# Bounds on the average sign from the positive off-diagonal part

**On the symbols.** Let $H$ be a real symmetric matrix of finite dimension $d$ in a chosen orthonormal basis, and let $\beta=1/k_BT>0$. Define
$$(H_+)_{ij}=\max(H_{ij},0)\ \ (i\ne j),\qquad (H_+)_{ii}=0,\qquad H_{\rm abs}=H-2H_+ .$$
The diagonals of $H_{\rm abs}$ and $H$ agree, and each off-diagonal element of $H_{\rm abs}$ is $-|H_{ij}|$. Write $Z=\mathrm{Tr}\,e^{-\beta H}$ and $Z_{\rm abs}=\mathrm{Tr}\,e^{-\beta H_{\rm abs}}$, with lowest eigenvalues $E_0$ and $E_{\rm abs}$. The brackets $\langle\cdot\rangle_H$ and $\langle\cdot\rangle_{\rm abs}$ are the thermal averages, and $\|\cdot\|$ is the operator norm.

**On why the sign is a ratio of traces.** Expand $e^{-\beta H}$ in powers of the off-diagonal part, in continuous imaginary time. Each closed path has a weight $w$ made of positive diagonal exponentials and a product of factors $-H_{ij}$. Replacing $w$ by $|w|$ replaces each factor by $|H_{ij}|$, which is the expansion for $H_{\rm abs}$. With paths sampled by $|w|$,
$$\langle s\rangle=\frac{\sum w}{\sum|w|}=\frac{Z}{Z_{\rm abs}},\qquad 0<\langle s\rangle\le 1 .$$

**The claim.**
$$e^{-2\beta\langle H_+\rangle_{\rm abs}}\le\langle s\rangle\le e^{-2\beta\langle H_+\rangle_H},\qquad \langle s\rangle\ge e^{-2\beta\|H_+\|},\qquad E_0-E_{\rm abs}\le 2\|H_+\| .$$

## First derivation: eigenvectors and Jensen's inequality

**On the step from operators to numbers.** Let $C$ be real symmetric with eigenpairs $(c_k,|k\rangle)$, and let $|n\rangle$ be a unit vector. The numbers $|\langle k|n\rangle|^2$ sum to 1, and the exponential is convex, so
$$\langle n|e^{C}|n\rangle=\sum_k|\langle k|n\rangle|^2e^{c_k}\ge e^{\langle n|C|n\rangle}.$$

**On the second use of convexity.** Set $C=A+B$ and let $|n\rangle$ run through the eigenvectors of $A$, with eigenvalues $a_n$. Put $p_n=e^{a_n}/\mathrm{Tr}\,e^A$. Then
$$\mathrm{Tr}\,e^{A+B}\ge\sum_n e^{a_n+B_{nn}}=\mathrm{Tr}\,e^A\sum_np_ne^{B_{nn}}\ge \mathrm{Tr}\,e^A\,\exp\Big(\sum_np_nB_{nn}\Big).$$
The last exponent is $\mathrm{Tr}(Be^A)/\mathrm{Tr}\,e^A$. This is the Peierls–Bogoliubov inequality; $A$ and $B$ need not commute.

**On where the two different averages come from.** The reference matrix $A$ fixes the average.

- $A=-\beta H_{\rm abs}$, $B=-2\beta H_+$ gives $Z\ge Z_{\rm abs}\,e^{-2\beta\langle H_+\rangle_{\rm abs}}$, the lower bound.
- $A=-\beta H$, $B=+2\beta H_+$ gives $Z_{\rm abs}\ge Z\,e^{2\beta\langle H_+\rangle_H}$, the upper bound.

**On the norm and the energy.** A thermal average is a weighted mean of expectation values in unit vectors, so $\langle H_+\rangle_{\rm abs}\le\|H_+\|$. The lower bound then gives $\langle s\rangle\ge e^{-2\beta\|H_+\|}$. For the energies, use the normalised ground vector $|g\rangle$ of $H_{\rm abs}$ as a trial vector for $H$:
$$E_0\le\langle g|H|g\rangle=E_{\rm abs}+2\langle g|H_+|g\rangle\le E_{\rm abs}+2\|H_+\| .$$

## Second derivation: switching on the signs

**On the path.** Let $H_\lambda=H_{\rm abs}+2\lambda H_+$ with $0\le\lambda\le1$, so that $H_0=H_{\rm abs}$ and $H_1=H$. Let $Z_\lambda=\mathrm{Tr}\,e^{-\beta H_\lambda}$, with thermal average $\langle\cdot\rangle_\lambda$. Cyclicity of the trace gives $\partial_\lambda\ln Z_\lambda=-2\beta\langle H_+\rangle_\lambda$, hence the identity
$$\ln\langle s\rangle=-2\beta\int_0^1\langle H_+\rangle_\lambda\,d\lambda .$$

**On the sign of the second derivative.** Put $A=-\beta H_\lambda$, $B=-2\beta H_+$ and $\delta B=B-\langle B\rangle_\lambda$. Duhamel's formula for the derivative of $e^A$ gives
$$\partial_\lambda^2\ln Z_\lambda=\frac1{Z_\lambda}\int_0^1\mathrm{Tr}\big(\delta B\,e^{uA}\,\delta B\,e^{(1-u)A}\big)\,du .$$
With $X=e^{uA/2}\,\delta B\,e^{(1-u)A/2}$ the integrand is $\mathrm{Tr}(X^{T}X)\ge0$. Therefore $\langle H_+\rangle_\lambda$ does not increase with $\lambda$, and
$$\langle H_+\rangle_H\le\int_0^1\langle H_+\rangle_\lambda\,d\lambda\le\langle H_+\rangle_{\rm abs}.$$
Multiplication by $-2\beta$ reverses the order, and exponentiation gives both bounds on $\langle s\rangle$.

**On the norm and the energy, without a trial vector.** At each $\lambda$, $\langle H_+\rangle_\lambda\le\|H_+\|$, so the identity gives $\langle s\rangle\ge e^{-2\beta\|H_+\|}$ directly. Since $e^{-\beta E_0}\le Z\le d\,e^{-\beta E_0}$, and likewise for $Z_{\rm abs}$,
$$E_0-E_{\rm abs}=\lim_{\beta\to\infty}\Big(-\frac1\beta\ln\langle s\rangle\Big)\le2\|H_+\| .$$

## What each route assumes

**Common to both.** The matrices are real symmetric and finite, and $\beta$ is positive and finite before any limit. Reading $Z/Z_{\rm abs}$ as an average sign assumes the path expansion above. The trace inequalities themselves use the symmetry of $H_+$, not the positivity of its elements.

**First route.** It assumes an eigenbasis of the reference matrix and the convexity of the exponential. It compares the two endpoints and needs no derivative. The energy bound rests on the variational principle.

**Second route.** It assumes that $Z_\lambda$ may be differentiated twice along the path, which holds for finite matrices. It yields an identity for $\ln\langle s\rangle$ as well as the bounds. The energy bound rests on the limit $\beta\to\infty$ at fixed $d$.

## What a change of basis guarantees

**On "raises the lower bound".** An orthogonal change $O$ turns $H$ into $O^THO$ and leaves $Z$ unchanged. The positive part $H_+(O)$ is taken after the change, so $Z_{\rm abs}$ can change. Let $N$ be a norm with $\|M\|\le N(M)$ for symmetric $M$. The Frobenius norm qualifies, because the largest eigenvalue of $M^2$ is at most $\mathrm{Tr}\,M^2$. Then
$$\langle s\rangle_O\ge e^{-2\beta N(H_+(O))} .$$
Minimising $N$ over a set of allowed changes, such as products of local rotations, maximises this floor within the set. The order of two floors does not fix the order of the two signs, as the next model proves.

## A square of four quantum dots

**On the model.** Four semiconductor dots, numbered 0 to 3 round a square, have one orbital each and hold two electrons of equal spin. The model has an assumed hopping amplitude $-t$ between neighbours, with $t=$ 0.1 meV, and an assumed neighbour repulsion $V=$ 0.3 meV. The temperature is 1 K. The basis states are $|ij\rangle=c_i^\dagger c_j^\dagger|{\rm vac}\rangle$ with $i<j$.

**On the localised orbitals.** The states $|02\rangle$ and $|13\rangle$ have diagonal energy 0, and the four neighbour pairs have $V$. Hopping between dots 0 and 3 reorders the operators and so gives $+t$ for $|01\rangle\leftrightarrow|13\rangle$ and $|02\rangle\leftrightarrow|23\rangle$. The other couplings are $-t$. The two positive couplings share no state, so $\|H_+\|=t$.

Along the path, the couplings from $(|02\rangle,|13\rangle)$ to $(|01\rangle,|03\rangle,|12\rangle,|23\rangle)$ are
$$C_\lambda=t\begin{pmatrix}-1&-1&-1&2\lambda-1\\2\lambda-1&-1&-1&-1\end{pmatrix}.$$
The eigenvalues of $C_\lambda C_\lambda^T$ are $4t^2[1+(1-\lambda)^2]$ and $4t^2\lambda^2$. Each gives a two-level block with diagonal energies 0 and $V$; two further states stay at $V$. Thus
$$Z_\lambda=2e^{-\beta V}+2e^{-\beta V/2}(\cosh\beta R_1+\cosh\beta R_2),$$
$$R_1=\sqrt{V^2/4+4t^2[1+(1-\lambda)^2]},\qquad R_2=\sqrt{V^2/4+4t^2\lambda^2},$$
$$\langle H_+\rangle_\lambda=\frac{4t^2e^{-\beta V/2}}{Z_\lambda}\left[(1-\lambda)\frac{\sinh\beta R_1}{R_1}-\lambda\frac{\sinh\beta R_2}{R_2}\right].$$

The average falls from 0.542 $t$ at $\lambda=0$ to −0.394 $t$ at $\lambda=1$. The thermal lower bound is 0.284, the sign is $\langle s\rangle=Z_1/Z_0=$ 0.779, and the thermal upper bound is 2.49. Since $\langle H_+\rangle_H<0$ here, that upper bound exceeds 1, and $\langle s\rangle\le1$ is the stronger statement. The energy difference $E_0-E_{\rm abs}$ is 0.0702 meV, below $2\|H_+\|=$ 0.200 meV.

That $\langle H_+\rangle_\lambda$ does not increase with $\lambda$, the step that gives both bounds in the second derivation, is plotted here for the localised orbitals with $t=$ 0.1 meV, $V=$ 0.3 meV and a temperature of 1 K. The curve falls all the way from $H_{\rm abs}$ at $\lambda=0$ to $H$ at $\lambda=1$, so its mean over the path, 0.108 $t$, lies between the two end values. By the identity for $\ln\langle s\rangle$, this mean fixes the sign, while the end values give the two thermal bounds.

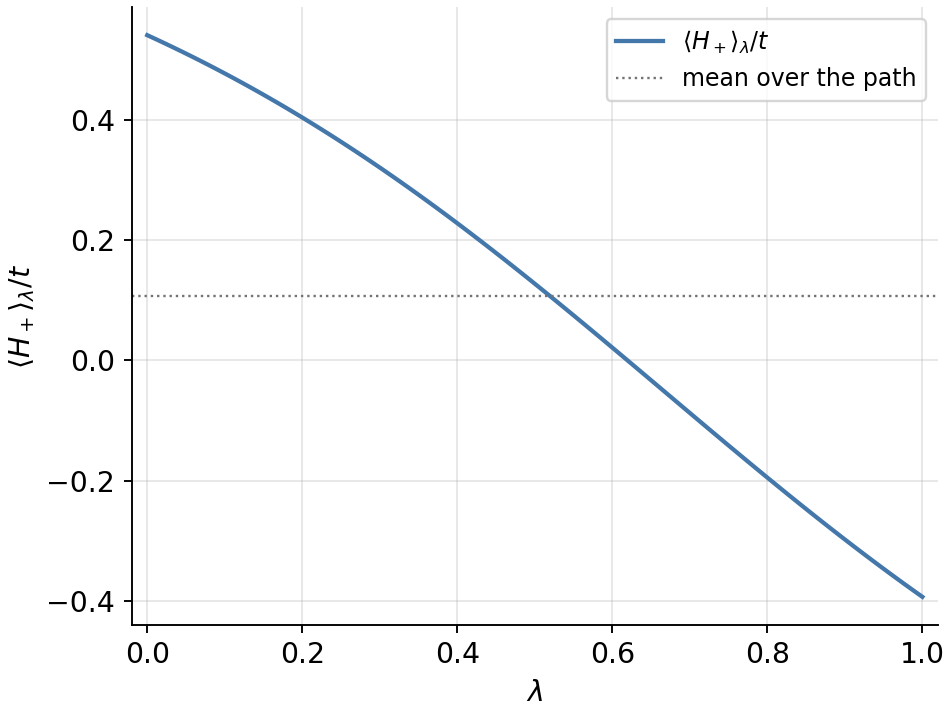

**On the canonical orbitals.** Take the eigenvectors of the hopping matrix
$$\varphi_0=\tfrac12(1,1,1,1),\quad\varphi_1=\tfrac12(1,1,-1,-1),\quad\varphi_2=\tfrac12(1,-1,-1,1),\quad\varphi_3=\tfrac12(1,-1,1,-1),$$
with energies $-2t,0,0,2t$. Write $|ab)$ for a pair in these orbitals. Expanding the site operators gives
$$|02\rangle=\tfrac12\big[-|01)-|02)+|13)+|23)\big],\quad |13\rangle=\tfrac12\big[-|01)+|02)-|13)+|23)\big].$$
The repulsion is $V(1-\Pi)$, where $\Pi$ projects onto these two states. Its off-diagonal elements are $+V/2$ for $|01)\leftrightarrow|23)$ and for $|02)\leftrightarrow|13)$, so $\|H_+\|=V/2$. These are separate two-level blocks, whose eigenvalues depend on the square of the coupling. Hence $Z=Z_{\rm abs}$ and $\langle s\rangle=1$.

**On reversing the sign of one orbital.** Replacing $\varphi_3$ by $-\varphi_3$ reverses both couplings and makes $H_+=0$.

| Orbitals | $\Vert H_+\Vert$ | Floor $e^{-2\beta\Vert H_+\Vert}$ | $\langle s\rangle$ |
|---|---|---|---|
| localised | $t$ | 0.0982 | 0.779 |
| canonical, $\varphi_3$ as written | $V/2$ | 0.0308 | 1 |
| canonical, $\varphi_3$ reversed | 0 | 1 | 1 |

For $V>2t$, as here, going from the second row to the first lowers the norm and raises the floor, yet the sign itself falls. Going from the second row to the third raises the floor to 1, which fixes the sign at 1.